# First-order limit on measuring uniaxial anisotropy

**Result.** A film of thickness $d$ lies on a transparent substrate, with its optic axis along the surface normal. Its permittivity is $\varepsilon_\parallel$ in the plane and $\varepsilon_\perp$ along the normal. To first order in $d$, the ellipsometric ratio $\rho=r_p/r_s$ is

$$\rho(\varphi)=\rho_0(\varphi)-i k_0\,G(\varphi)\,S,\qquad S=d\left[\varepsilon_s+1-\varepsilon_\parallel-\frac{\varepsilon_s}{\varepsilon_\perp}\right],$$

$$\rho_0=-\frac{(\varepsilon_s C^2-\sigma^2)(C+q)^2}{(\varepsilon_s C+q)^2},\qquad G=\frac{2\varepsilon_s C\sigma^2\,(C+q)^2}{(\varepsilon_s-1)(\varepsilon_s C+q)^2}.$$

Here $C=\cos\varphi$, $\sigma=\sin\varphi$ and $q=\sqrt{\varepsilon_s-\sigma^2}$. The functions $\rho_0$ and $G$ contain no film parameter. A scan of the incidence angle $\varphi$ at one wavelength therefore determines the single complex number $S$, and it cannot separate $d$, $\varepsilon_\parallel$ and $\varepsilon_\perp$. Even when $d$ is known, an isotropic film of the same thickness reproduces the first-order data.

**Premises and conventions.** Light of vacuum wavelength $\lambda$, with $k_0=2\pi/\lambda$, arrives from vacuum at $0<\varphi<90^\circ$. The vacuum fills $z<0$, the homogeneous film $0<z<d$ and the substrate $z>d$. All media are nonmagnetic, and $\varepsilon_s$ is real, known and larger than 1. Fields carry the factor $e^{i(k_0\sigma x-\omega t)}$, so a passive medium has $\operatorname{Im}\varepsilon\ge 0$. The coefficient $r_s$ is the ratio of reflected to incident $E_y$, and $r_p$ is the ratio of reflected to incident $H_y$. "First order" refers to $\tau=k_0d\to0$ at fixed angle and fixed finite, nonzero permittivities.

The six problems below prove the result and apply it to a model of graphene on fused silica.

## Problem 1. The s-polarised wave

Show that $r_s=(C-Y)/(C+Y)$ with

$$Y=\frac{q\cos\beta\tau-i\beta\sin\beta\tau}{\cos\beta\tau-i(q/\beta)\sin\beta\tau},\qquad \beta^2=\varepsilon_\parallel-\sigma^2,$$

and that the first-order change of $r_s$ caused by the film is

$$\delta r_s=\frac{2i\tau C(\varepsilon_\parallel-\varepsilon_s)}{(C+q)^2}.$$

**Solution.** The electric field points along $y$ and meets $\varepsilon_\parallel$. In the film, Maxwell's equations give

$$E_y''=-k_0^2\beta^2E_y .$$

Both $E_y$ and $E_y'$ are continuous at the interfaces, the latter because it is proportional to $H_x$. Hence $Y(z)=E_y'/(ik_0E_y)$ is continuous too.

In the substrate the wave is $e^{ik_0q(z-d)}$, so $E_y(d)=1$ and $E_y'(d)=ik_0q$ after normalisation. The film solution with these values is

$$E_y(z)=\cos[k_0\beta(z-d)]+\frac{iq}{\beta}\sin[k_0\beta(z-d)].$$

At $z=0$ this gives

$$E_y(0)=\cos\beta\tau-\frac{iq}{\beta}\sin\beta\tau,\qquad E_y'(0)=k_0\left(\beta\sin\beta\tau+iq\cos\beta\tau\right).$$

Their ratio, divided by $ik_0$, is the stated $Y$. It is even in $\beta$, so the choice of square root does not matter.

In the vacuum $E_y=e^{ik_0Cz}+r_se^{-ik_0Cz}$. At $z=0$ this means $Y=C(1-r_s)/(1+r_s)$, which is solved by $r_s=(C-Y)/(C+Y)$.

For small $\tau$,

$$Y=\frac{q-i\beta^2\tau}{1-iq\tau}+O(\tau^2)=q-i\tau(\beta^2-q^2)+O(\tau^2),$$

and $\beta^2-q^2=\varepsilon_\parallel-\varepsilon_s$. Since $dr_s/dY=-2C/(C+Y)^2$, multiplying this derivative at $Y=q$ by $-i\tau(\varepsilon_\parallel-\varepsilon_s)$ gives $\delta r_s$.

## Problem 2. The p-polarised wave

Show that $r_p=(C-Z)/(C+Z)$ with

$$Z=\frac{(q/\varepsilon_s)\cos\gamma\tau-i(\gamma/\varepsilon_\parallel)\sin\gamma\tau}{\cos\gamma\tau-i(\varepsilon_\parallel q/\varepsilon_s\gamma)\sin\gamma\tau},\qquad \gamma^2=\varepsilon_\parallel\left(1-\frac{\sigma^2}{\varepsilon_\perp}\right),$$

and that

$$\delta r_p=\frac{2i\tau C\,N}{(\varepsilon_sC+q)^2},\qquad N=\varepsilon_s^2-\frac{\varepsilon_s^2\sigma^2}{\varepsilon_\perp}-\varepsilon_\parallel q^2 .$$

**Solution.** The magnetic field points along $y$. Ampère's law gives the two electric components in the film:

$$E_x=\frac{H_y'}{i\omega\varepsilon_0\varepsilon_\parallel},\qquad E_z=-\frac{k_0\sigma H_y}{\omega\varepsilon_0\varepsilon_\perp}.$$

Faraday's law reads $E_x'-ik_0\sigma E_z=i\omega\mu_0H_y$. Inserting the components and multiplying by $i\omega\varepsilon_0$ yields

$$\frac{H_y''}{\varepsilon_\parallel}=-k_0^2\left(1-\frac{\sigma^2}{\varepsilon_\perp}\right)H_y,\qquad\text{that is}\qquad H_y''=-k_0^2\gamma^2H_y .$$

The normal permittivity enters here through $E_z$. Continuity of $E_x$ and $H_y$ makes $Z(z)=H_y'/(ik_0\varepsilon_\parallel H_y)$ continuous, where the local permittivity replaces $\varepsilon_\parallel$ outside the film. In the substrate $Z=q/\varepsilon_s$.

With $H_y(d)=1$ and $H_y'(d)=ik_0\varepsilon_\parallel q/\varepsilon_s$, the film solution gives

$$H_y(0)=\cos\gamma\tau-\frac{i\varepsilon_\parallel q}{\varepsilon_s\gamma}\sin\gamma\tau,\qquad H_y'(0)=k_0\left(\gamma\sin\gamma\tau+\frac{i\varepsilon_\parallel q}{\varepsilon_s}\cos\gamma\tau\right).$$

Division produces the stated $Z$. In the vacuum $Z=C(1-r_p)/(1+r_p)$, hence $r_p=(C-Z)/(C+Z)$.

For small $\tau$,

$$Z=\frac{q}{\varepsilon_s}-i\tau\left[1-\frac{\sigma^2}{\varepsilon_\perp}-\frac{\varepsilon_\parallel q^2}{\varepsilon_s^2}\right]+O(\tau^2).$$

The bracket equals $N/\varepsilon_s^2$. Multiplication by $dr_p/dZ=-2C/(C+q/\varepsilon_s)^2=-2C\varepsilon_s^2/(\varepsilon_sC+q)^2$ gives $\delta r_p$.

## Problem 3. The ratio

Combine the two changes into the first-order formula for $\rho$.

**Solution.** Without the film,

$$r_{s0}=\frac{C-q}{C+q}=-\frac{\varepsilon_s-1}{(C+q)^2},$$

because $C^2-q^2=1-\varepsilon_s$. Likewise

$$r_{p0}=\frac{\varepsilon_sC-q}{\varepsilon_sC+q}=\frac{(\varepsilon_s-1)D}{(\varepsilon_sC+q)^2},\qquad D=\varepsilon_sC^2-\sigma^2,$$

because $\varepsilon_s^2C^2-q^2=(\varepsilon_s-1)D$. The quotient $r_{p0}/r_{s0}$ is the stated $\rho_0$.

The first-order change of a quotient obeys

$$r_{s0}\,\delta\rho=\delta r_p-r_{p0}\frac{\delta r_s}{r_{s0}},\qquad \frac{\delta r_s}{r_{s0}}=\frac{2i\tau C(\varepsilon_s-\varepsilon_\parallel)}{\varepsilon_s-1}.$$

Inserting the results of Problems 1 and 2,

$$r_{s0}\,\delta\rho=\frac{2i\tau C}{(\varepsilon_sC+q)^2}\left[N-D(\varepsilon_s-\varepsilon_\parallel)\right].$$

Now write $D=\varepsilon_s-(\varepsilon_s+1)\sigma^2$ and $q^2=\varepsilon_s-\sigma^2$. The terms without $\sigma^2$ are $\varepsilon_s^2-\varepsilon_\parallel\varepsilon_s$ from $N$ and $-\varepsilon_s^2+\varepsilon_s\varepsilon_\parallel$ from the second part. They cancel, and the rest is

$$\sigma^2\left[-\frac{\varepsilon_s^2}{\varepsilon_\perp}+\varepsilon_\parallel+(\varepsilon_s+1)(\varepsilon_s-\varepsilon_\parallel)\right]=\sigma^2\varepsilon_s\left[\varepsilon_s+1-\varepsilon_\parallel-\frac{\varepsilon_s}{\varepsilon_\perp}\right].$$

Call the last bracket $J$. Division by $r_{s0}$ gives

$$\delta\rho=-i\tau J\,\frac{2\varepsilon_sC\sigma^2(C+q)^2}{(\varepsilon_s-1)(\varepsilon_sC+q)^2}=-ik_0\,G\,dJ .$$

With $S=dJ$ this is the stated formula.

## Problem 4. What an angle scan determines

Show that two films whose first-order ratios agree at one angle agree at all angles. Find the films that share a given $S$.

**Solution.** Each factor of $G$ is positive for $0<\varphi<90^\circ$ and $\varepsilon_s>1$. The formula can therefore be inverted at any one angle:

$$S=\frac{i(\rho-\rho_0)}{k_0G}.$$

Equal $\rho$ at one angle means equal $S$, and equal $S$ means equal $\rho$ at every angle. Further angles repeat the same complex equation.

The sensitivities show the same degeneracy:

$$\left(\frac{\partial\rho}{\partial d},\frac{\partial\rho}{\partial\varepsilon_\parallel},\frac{\partial\rho}{\partial\varepsilon_\perp}\right)=-ik_0G(\varphi)\left(J,\,-d,\,\frac{d\,\varepsilon_s}{\varepsilon_\perp^2}\right).$$

The angle enters through a common factor, so the rows for two angles are proportional.

To construct the films with a given $S$, choose a thickness $d'>0$ and a normal permittivity $\varepsilon_\perp'\ne0$, and set

$$\varepsilon_\parallel'=\varepsilon_s+1-\frac{\varepsilon_s}{\varepsilon_\perp'}-\frac{S}{d'} .$$

If $\operatorname{Im}S<0$ and $\varepsilon_\perp'$ is real, then $\operatorname{Im}\varepsilon_\parallel'=-\operatorname{Im}S/d'>0$. Every such choice with a nonzero $\varepsilon_\parallel'$ is then a passive film. Passivity does not remove the ambiguity.

For an atomically thin sheet it is useful to absorb the thickness into two lengths,

$$\chi=d(\varepsilon_\parallel-1),\qquad \eta=d\left(1-\frac{1}{\varepsilon_\perp}\right),\qquad S=\varepsilon_s\eta-\chi .$$

The in-plane response $\chi$ and the normal response $\eta$ enter as one difference, with a weight set by the substrate.

## Problem 5. The isotropic partner

Let $d$ be known. Show that for every uniaxial film there is a passive isotropic film of the same thickness with the same first-order $\rho$ at all angles.

**Solution.** An isotropic film of permittivity $\varepsilon$ has $\varepsilon_\parallel=\varepsilon_\perp=\varepsilon$. By Problem 4, equality of $S$ at equal $d$ is required, which means

$$\varepsilon+\frac{\varepsilon_s}{\varepsilon}=b,\qquad b=\varepsilon_\parallel+\frac{\varepsilon_s}{\varepsilon_\perp}.$$

This is the quadratic equation $\varepsilon^2-b\varepsilon+\varepsilon_s=0$, with roots

$$\varepsilon=\frac{b\pm\sqrt{b^2-4\varepsilon_s}}{2}.$$

The product of the roots is $\varepsilon_s$, so neither is zero. It also follows that

$$\operatorname{Im}\varepsilon_2=\operatorname{Im}\frac{\varepsilon_s}{\varepsilon_1}=-\frac{\varepsilon_s\operatorname{Im}\varepsilon_1}{|\varepsilon_1|^2}.$$

Because $\varepsilon_s$ is real and positive, the imaginary parts have opposite signs or both vanish. At least one root thus has $\operatorname{Im}\varepsilon\ge0$ and describes a passive film. A first-order fit cannot tell the uniaxial film from this isotropic one, whatever angles are used.

## Problem 6. Graphene on fused silica

Model graphene on fused silica as a uniaxial film on a transparent substrate at $\lambda=$ 600 nm. The model has the assumed values $d=$ 0.3 nm, $\varepsilon_\parallel=$ 5 + 7$i$, $\varepsilon_\perp=$ 2 and $\varepsilon_s=$ 2.1. Two values of $\rho$ count as distinguishable if they differ in modulus by more than an assumed resolution of 0.001. Can a scan over 50°, 60° and 70° establish the anisotropy of this film?

**Solution.** Call the model film A. Its two sheet lengths and their combination are

| Quantity | Real part (nm) | Imaginary part (nm) |
|---|---|---|
| $\chi$ | 1.20 | 2.10 |
| $\varepsilon_s\eta$ | 0.315 | 0 |
| $S=\varepsilon_s\eta-\chi$ | −0.885 | −2.10 |

Two competitors with the same $S$ follow from the preceding problems. Film B is the isotropic partner of equal thickness from Problem 5, with the root of positive imaginary part. Film C comes from Problem 4 with the trial choices $d'=$ 0.6 nm and $\varepsilon_\perp'=$ 4.

| Film | Thickness (nm) | $\varepsilon_\parallel$ | $\varepsilon_\perp$ |
|---|---|---|---|
| A | 0.3 | 5 + 7$i$ | 2 |
| B | 0.3 | 5.91 + 7.17$i$ | same as $\varepsilon_\parallel$ |
| C | 0.6 | 4.05 + 3.50$i$ | 4 |

To first order the three films have identical $\rho$ at every angle. The terms beyond first order are included by evaluating the closed forms for $Y$ and $Z$ from Problems 1 and 2, without expansion:

| $\varphi$ | $G$ | $\lvert\rho_A-\rho_0\rvert$ | $\lvert\rho_B-\rho_A\rvert$ | $\lvert\rho_C-\rho_A\rvert$ |
|---|---|---|---|---|
| 50° | 0.759 | 0.0176 | 8.12 × 10⁻⁵ | 1.54 × 10⁻⁴ |
| 60° | 0.808 | 0.0188 | 8.25 × 10⁻⁵ | 1.57 × 10⁻⁴ |
| 70° | 0.726 | 0.0170 | 7.11 × 10⁻⁵ | 1.35 × 10⁻⁴ |

The third column exceeds the resolution at all three angles, so the presence of the model film is detected. The last two columns stay below the resolution at all three angles. The scan therefore distinguishes film A neither from an isotropic film of the same thickness nor from a uniaxial film of another thickness. Under the assumed values, the anisotropy cannot be established.

The modulus of the difference in $\rho$ is plotted against the incidence angle for $\lambda=$ 600 nm and $\varepsilon_s=$ 2.1; the curve is the first-order signal $k_0G|S|$ shared by films A, B and C, and the points are the closed-form values from the table. The points for $|\rho_A-\rho_0|$ lie close to the curve and above the resolution, while those for the differences between the films lie below the resolution.

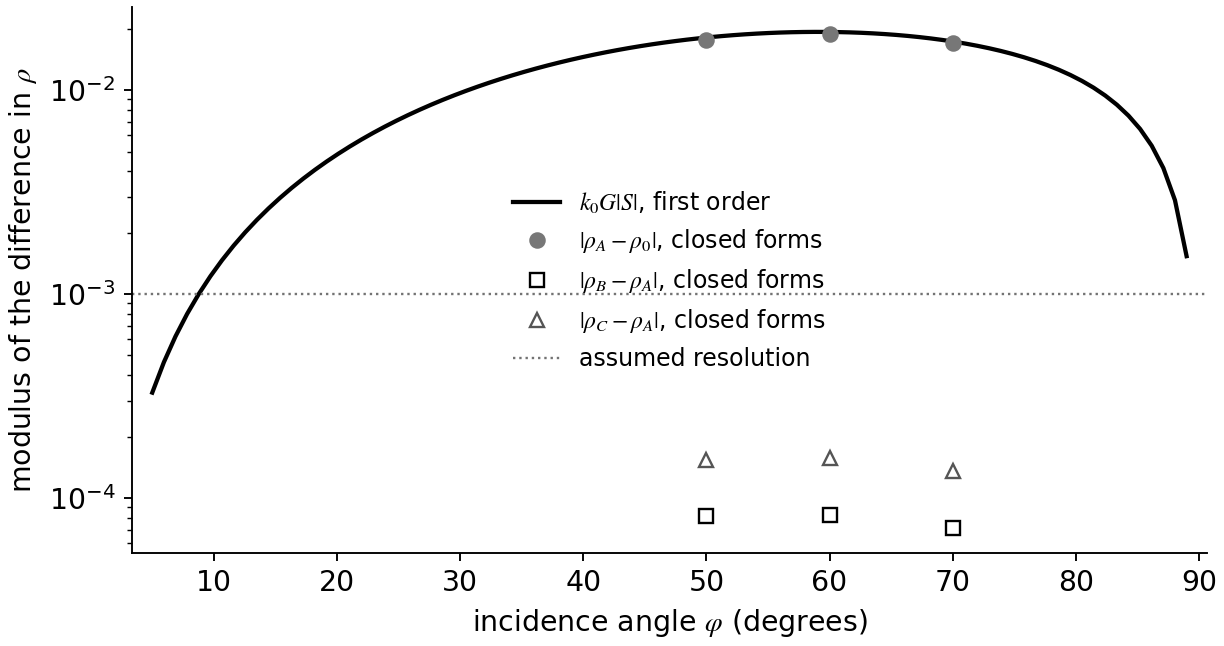

The degeneracy also shifts an in-plane value obtained by assumption. Suppose the normal response is dropped by setting $\varepsilon_\perp=1$, hence $\eta=0$. The first-order analysis then returns $\chi_{\rm fit}=-S=\chi-\varepsilon_s\eta$. For film A its real part is 0.885 nm instead of 1.20 nm, while the imaginary part is unchanged because $\varepsilon_\perp$ is real. By Problem 4 the first-order formula fits equally well with either pair $(\chi,\eta)$, so the quality of the fit gives no sign of this shift. An independent value of $\eta$ turns $S$ into $\chi=\varepsilon_s\eta-S$; an independent value of $\chi$ turns it into $\eta=(S+\chi)/\varepsilon_s$.